Dear colleague,

The number of atomic layer deposition cycles needed to grade a film linearly from one oxide, A, to another, B, follows from the film thickness, the two growths per cycle, and the ratio of the volumes per cation. I derive that cycle budget below, turn it into a sequence of whole cycles, and work out the profile you would get by leaving out the volume ratio. The numbers at the end are for a model ZnO-to-MgO band-gap grade.

## Premises and notation

The film is planar and laterally uniform, and all amounts are per unit area of substrate. The height $z$ runs from $0$ at the substrate to $L$ at the finished surface. The results hold under five premises.

1. **Fixed yield per cycle.** Each A cycle saturates and adds $n_A$ cations of type A per unit area. Each B cycle adds $n_B$ cations of type B. Both numbers are independent of the surface on which the cycle acts, from the first cycle onward, and no cycle removes material.

2. **Additive volumes.** Each A cation, together with its share of oxygen, occupies a volume $v_A$, and each B cation a volume $v_B$. These volumes are independent of composition.

3. **No redistribution.** Material stays at the height at which it was deposited.

4. **Continuous counts.** The numbers of A and B cycles used to reach height $z$, written $K_A(z)$ and $K_B(z)$, are treated as continuous variables. The local composition $x$ is the fraction of B among the cations added in a thin slice. I return to whole cycles in a later section, with a bound on the rounding error.

5. **Linear target.** The cation fraction is to be linear in height: $x=z/L$.

By premises 1 and 2, an A cycle adds a volume $n_Av_A$ per unit area, and a B cycle adds $n_Bv_B$. The thicknesses per cycle are therefore

$$h_A=n_Av_A,\qquad h_B=n_Bv_B. \tag{1}$$

They are the same in the mixture as in the pure films, so you can take them from the two pure films. I write the volume ratio as

$$r=\frac{v_B}{v_A}>0,$$

and the totals we are after as $N_A=K_A(L)$ and $N_B=K_B(L)$.

## The balance in one slice

Consider a slice of thickness $dz$ that contains $dC$ cations per unit area. A fraction $1-x$ of them are A and a fraction $x$ are B. By premise 2 the mean volume per cation is

$$v(x)=(1-x)v_A+xv_B=v_A\,[1+(r-1)x].$$

The bracket lies between $1$ and $r$, so it is positive over the whole grade. The volume of the slice per unit area is its thickness, which gives $dz=v(x)\,dC$, or

$$dC=\frac{dz}{v_A\,[1+(r-1)x]}. \tag{2}$$

By premise 3, the cations in this slice came from the cycles run while the surface rose through it. By premise 1, those cycles supplied $n_A\,dK_A$ cations of type A and $n_B\,dK_B$ of type B. Hence

$$n_A\,dK_A=(1-x)\,dC,\qquad n_B\,dK_B=x\,dC. \tag{3}$$

Insert (2) into (3). In the first equation the product $n_Av_A$ is $h_A$. In the second, $n_Bv_A=n_Bv_B/r=h_B/r$. The cycles needed per unit height are then

$$\frac{dK_A}{dz}=\frac{1}{h_A}\,\frac{1-x}{1+(r-1)x},\qquad
\frac{dK_B}{dz}=\frac{1}{h_B}\,\frac{rx}{1+(r-1)x}. \tag{4}$$

The two numerators add up to the common denominator. Thus $h_A\,dK_A+h_B\,dK_B=dz$, and integration from the substrate gives the thickness balance

$$h_AK_A(z)+h_BK_B(z)=z. \tag{5}$$

Once the A count is known, (5) supplies the B count without a second integral.

Equation (4) also separates three fractions that describe the same slice. The first is the cation fraction $x$. The second is the fraction of the slice's volume that B occupies,

$$\phi=h_B\frac{dK_B}{dz}=\frac{rx}{1+(r-1)x}. \tag{6}$$

The third is the fraction of the cycles that are B cycles, which is the quantity you set on the reactor. By (3), $dK_A$ and $dK_B$ stand in the ratio of $(1-x)/n_A$ to $x/n_B$, so

$$p=\frac{dK_B}{dK_A+dK_B}=\frac{qx}{1+(q-1)x},\qquad q=\frac{n_A}{n_B}=r\,\frac{h_A}{h_B}. \tag{7}$$

The last equality follows from (1). The volume fraction coincides with $x$ when $r=1$, and the cycle fraction coincides with $x$ when $q=1$. These are separate conditions.

## Integrating over the grade

Now use the target of premise 5. With $x=z/L$ we have $dz=L\,dx$, and the first equation of (4), with $K_A(0)=0$, becomes

$$K_A=\frac{L}{h_A}\,F(x),\qquad F(x)=\int_0^x\frac{1-t}{1+(r-1)t}\,dt. \tag{8}$$

For $r\neq1$, substitute $u=1+(r-1)t$. Then

$$dt=\frac{du}{r-1},\qquad 1-t=\frac{r-u}{r-1},$$

and $u$ runs from $1$ to $u_x=1+(r-1)x$. The integral splits into a logarithm and a linear term:

$$F(x)=\frac{1}{(r-1)^2}\int_1^{u_x}\left(\frac{r}{u}-1\right)du
=\frac{r\ln u_x-(u_x-1)}{(r-1)^2}.$$

Since $u_x-1=(r-1)x$, this is

$$F(x)=\frac{r\ln[1+(r-1)x]}{(r-1)^2}-\frac{x}{r-1}. \tag{9}$$

Together with the thickness balance (5), it gives both running counts at the height $z=xL$:

$$K_A=\frac{L}{h_A}\,F(x),\qquad K_B=\frac{L}{h_B}\,[x-F(x)]. \tag{10}$$

At the top of the film $x=1$ and the argument of the logarithm is $r$. Writing $f(r)$ for $F(1)$, we obtain the cycle budget:

$$\boxed{\,N_A=\frac{L}{h_A}\,f(r),\qquad f(r)=\frac{r\ln r}{(r-1)^2}-\frac{1}{r-1}\,} \tag{11}$$

$$N_B=\frac{L}{h_B}\,[1-f(r)]=\frac{L}{h_B}\left[\frac{r}{r-1}-\frac{r\ln r}{(r-1)^2}\right]. \tag{12}$$

Because $h_AN_A=Lf$, the number $f$ is the share of the total thickness that the A cycles supply. It depends on the volume ratio and on neither growth per cycle. At fixed $r$ and $L$, a change in $h_B$ therefore changes the number of B cycles and leaves the number of A cycles as it was.

The same function covers a grade between any two different compositions $x_0$ and $x_1$. For $x=x_0+(x_1-x_0)z/L$ we have $dz=L\,dx/(x_1-x_0)$, and (4) integrates to

$$N_A=\frac{L}{h_A}\,\frac{F(x_1)-F(x_0)}{x_1-x_0},$$

with $N_B$ again fixed by (5). From here on I keep to the full grade from $0$ to $1$.

## How the budget depends on the volume ratio

**Equal volumes.** The two terms of $f$ diverge separately as $r\to1$, so it is simplest to take the limit in the integral (8). Put $\epsilon=r-1$. For $|\epsilon|<1$ the geometric series for $1/(1+\epsilon t)$ converges uniformly on $0\le t\le1$ and may be integrated term by term. Using

$$\int_0^1(1-t)\,t^k\,dt=\frac{1}{k+1}-\frac{1}{k+2}=\frac{1}{(k+1)(k+2)},$$

we find

$$f=\sum_{k=0}^{\infty}\frac{(-\epsilon)^k}{(k+1)(k+2)}
=\frac12-\frac{\epsilon}{6}+\frac{\epsilon^2}{12}-\dots \tag{13}$$

As $r\to1$, therefore, $N_A\to L/(2h_A)$ and $N_B\to L/(2h_B)$: each oxide supplies half the thickness. To first order in $\epsilon$, the relative correction is $-\epsilon/3$ for the A count and $+\epsilon/3$ for the B count.

**Sign of the correction.** Differentiating (8) under the integral sign at $x=1$ gives

$$\frac{df}{dr}=-\int_0^1\frac{t(1-t)}{[1+(r-1)t]^2}\,dt<0.$$

So $f$ decreases with $r$ for every positive $r$, and it exceeds $1/2$ when $r<1$. If B is the more compact oxide, a slice of given thickness and intermediate composition holds more cations than it would with $v_B=v_A$. More of them are then A cations, and more A cycles are needed to supply them.

**Exchange of the two oxides.** Replacing $r$ by $1/r$ in (11) gives

$$f(1/r)=\frac{r}{r-1}-\frac{r\ln r}{(r-1)^2}=1-f(r). \tag{14}$$

Equation (12) is thus (11) with the labels A and B exchanged. It follows that a grade from B to A takes the same numbers of each cycle as a grade from A to B.

## The composition of the whole film

The budget also fixes the overall cation fraction $\bar x$, which you would obtain by counting all the cations in the film. By (1), (11) and (12), the amounts per unit area are

$$n_AN_A=\frac{L}{v_A}\,f,\qquad n_BN_B=\frac{L}{v_A}\,\frac{1-f}{r}.$$

The fraction of B in their sum is $(1-f)/[1+(r-1)f]$. From (11), the denominator equals $r\ln r/(r-1)$. Dividing the expression for $1-f$ in (12) by it yields

$$\bar x=\frac{1}{\ln r}-\frac{1}{r-1}. \tag{15}$$

This tends to $1/2$ as $r\to1$. For $r<1$ it lies above $1/2$, because by (2) the B-rich upper part of the film holds more cations per unit height than the A-rich lower part. A correctly graded film with unequal cation volumes thus contains unequal amounts of the two cations.

## From continuous counts to whole cycles

Both derivatives in (4) are positive for $0<x<1$, so $K_A$ and $K_B$ increase strictly with height. Each value in their ranges is therefore reached at a single height, and we can use this to order the cycles.

Give the $j$th A cycle, as its label, the height at which $K_A=j-\tfrac12$. Give the $k$th B cycle the height at which $K_B=k-\tfrac12$. Keep all the cycles whose labels lie within the film, and run them in order of increasing label, taking A first in a tie.

The number of A cycles with labels up to $z$ is the number of positive integers $j$ with $j\le K_A(z)+\tfrac12$, and likewise for B. These whole counts are

$$M_A(z)=\left\lfloor K_A(z)+\tfrac12\right\rfloor,\qquad
M_B(z)=\left\lfloor K_B(z)+\tfrac12\right\rfloor, \tag{16}$$

where $\lfloor\cdot\rfloor$ is the integer part. Each differs from its continuous count by at most half a cycle. The thickness deposited by these cycles is $h_AM_A+h_BM_B$. Subtracting (5) and applying the triangle inequality gives

$$\left|h_AM_A(z)+h_BM_B(z)-z\right|\le\frac{h_A+h_B}{2}. \tag{17}$$

The bound is the same at every height, so rounding errors do not accumulate through the film. At $z=L$, the rule amounts to rounding (11) and (12) to the nearest integers.

Whole cycles also set the length over which the grade begins. Near the substrate (6) gives $\phi=rx+O(x^2)$, and so

$$K_B=\frac{L}{h_B}\left[\frac{rx^2}{2}+O(x^3)\right].$$

The first B cycle carries the label $z_1$ at which $K_B=\tfrac12$. To leading order as $h_B/L\to0$ at fixed $r$,

$$z_1\simeq\sqrt{\frac{Lh_B}{r}}. \tag{18}$$

The sequence therefore opens with $M_A(z_1)$ consecutive A cycles. The thickness of this pure A layer scales as the geometric mean of the film thickness and the growth per B cycle.

## The profile obtained when the volume ratio is left out

Suppose you used the schedule for $r=1$ with oxides whose true ratio differs from $1$. Write $s=z/L$. That schedule is (4) with $r=1$ and $x$ replaced by $s$:

$$h_A\,dK_A=(1-s)\,dz,\qquad h_B\,dK_B=s\,dz.$$

Its totals are $L/(2h_A)$ and $L/(2h_B)$, so I call it the equal-thickness schedule. It satisfies (5) and produces a film of the intended thickness. A measurement of thickness therefore cannot distinguish it from the schedule (10).

What it makes linear is the volume fraction, $\phi=s$. Solving (6) for the cation fraction gives

$$x_{\rm eq}(s)=\frac{s}{r+(1-r)s},\qquad
\frac{dx_{\rm eq}}{ds}=\frac{r}{[r+(1-r)s]^2}. \tag{19}$$

The slope is $1/r$ at the substrate and $r$ at the top, whereas the target slope is $1$ throughout. The error $x_{\rm eq}-s$ vanishes at both ends. It is stationary where the slope equals $1$, that is, where $r+(1-r)s=\sqrt r$. This linear equation has the single solution

$$s_*=\frac{\sqrt r}{1+\sqrt r},$$

at which $x_{\rm eq}=1/(1+\sqrt r)$. The composition error of largest magnitude is consequently

$$\Delta x=x_{\rm eq}(s_*)-s_*=\frac{1-\sqrt r}{1+\sqrt r}. \tag{20}$$

For $r<1$ the interior of the film is too rich in B. The film contains $L/(2v_A)$ cations of type A and $L/(2v_B)$ of type B per unit area, so its overall cation fraction is $1/(1+r)$, to be compared with (15).

## A model ZnO-to-MgO grade

Let A be ZnO and B be MgO, and take $L$ = 60 nm. The room-temperature lattice constants of wurtzite ZnO are $a$ = 3.25 Å and $c$ = 5.207 Å (compiled values, listed in arXiv:1206.3780). The hexagonal cell has volume $\sqrt3\,a^2c/2$ and contains two cations, so $v_A=\sqrt3\,a^2c/4$ = 23.8 Å³.

For the rest I assume model parameters: a volume per Mg cation $v_B$ = 19 Å³, and growths per cycle $h_A$ = 0.20 nm and $h_B$ = 0.12 nm. I also assume that premises 1 to 3 hold over the whole composition range and that the band gap interpolates linearly,

$$E_g(x)=(1-x)E_A+xE_B.$$

The end values are $E_A$ = 3.44 eV for wurtzite ZnO and $E_B$ = 7.83 eV for rock-salt MgO (compiled values, listed by Miglio, 2020). The results that follow belong to this model. In it, the linear composition grade is a linear gap grade with a slope of 73.2 meV/nm.

The volume ratio is $r$ = 0.798. By (1), the yields per cycle are $n_A$ = 8.40 nm⁻² and $n_B$ = 6.32 nm⁻², so $q$ = 1.33. Equation (11) gives $f$ = 0.5376, and the budget is $N_A$ = 161.3 and $N_B$ = 231.2.

The table divides the film into fifths. The running counts (10), the cycle fraction (7) and the gap refer to the top of each fifth. The whole cycles to be run within each fifth are differences of the counts (16).

| $x$ | $z$ (nm) | $K_A$ | $K_B$ | ZnO cycles in this fifth | MgO cycles in this fifth | $p$ | $E_g$ (eV) |
|---|---|---|---|---|---|---|---|
| 1/5 | 12 | 55.1 | 8.2 | 55 | 8 | 0.249 | 4.32 |
| 2/5 | 24 | 99.8 | 33.7 | 45 | 26 | 0.470 | 5.20 |
| 3/5 | 36 | 133.1 | 78.2 | 33 | 44 | 0.666 | 6.07 |
| 4/5 | 48 | 154.0 | 143.3 | 21 | 65 | 0.842 | 6.95 |
| 1 | 60 | 161.3 | 231.2 | 7 | 88 | 1 | 7.83 |

Solving $K_B=\tfrac12$ with (10) puts the label of the first MgO cycle at 2.99 nm, against 3.00 nm from the leading-order formula (18). The sequence opens with 15 ZnO cycles.

The equal-thickness schedule would call for 150 ZnO cycles and 250 MgO cycles, too few of the first and too many of the second. Its overall Mg fraction would be 0.556, in place of the 0.519 required by (15). By (20), its local Mg fraction would exceed the target by as much as 0.0564, at a height of 28.3 nm, where the gap would be too wide by 0.248 eV. By (19), its gap slope would fall from 91.7 meV/nm at the substrate to 58.4 meV/nm at the surface.

Integrating the rates (4) gives the running counts (10), plotted here against height beside those of the equal-thickness schedule, for $L$ = 60 nm, $r$ = 0.798, $h_A$ = 0.20 nm and $h_B$ = 0.12 nm. In both schedules the ZnO count levels off toward the surface, while the MgO count starts quadratically. The two schedules drift apart mainly in the middle of the film, and the equal-thickness one ends about 11 ZnO cycles short and 19 MgO cycles over.

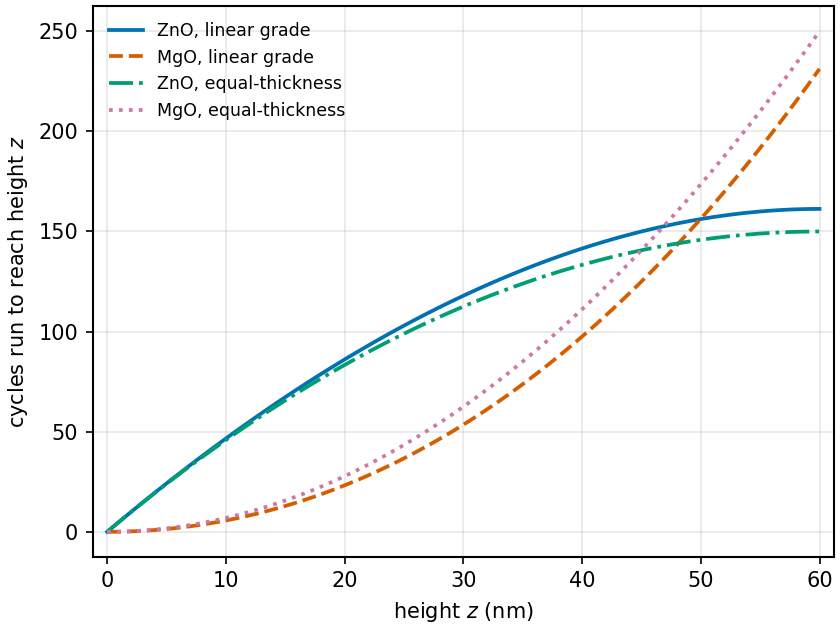

For the linear grade in this model, you need **161 ZnO cycles and 231 MgO cycles**, run in the order that leads to (16). They deposit 59.92 nm, which lies within the bound (17) of 0.16 nm from the intended 60 nm.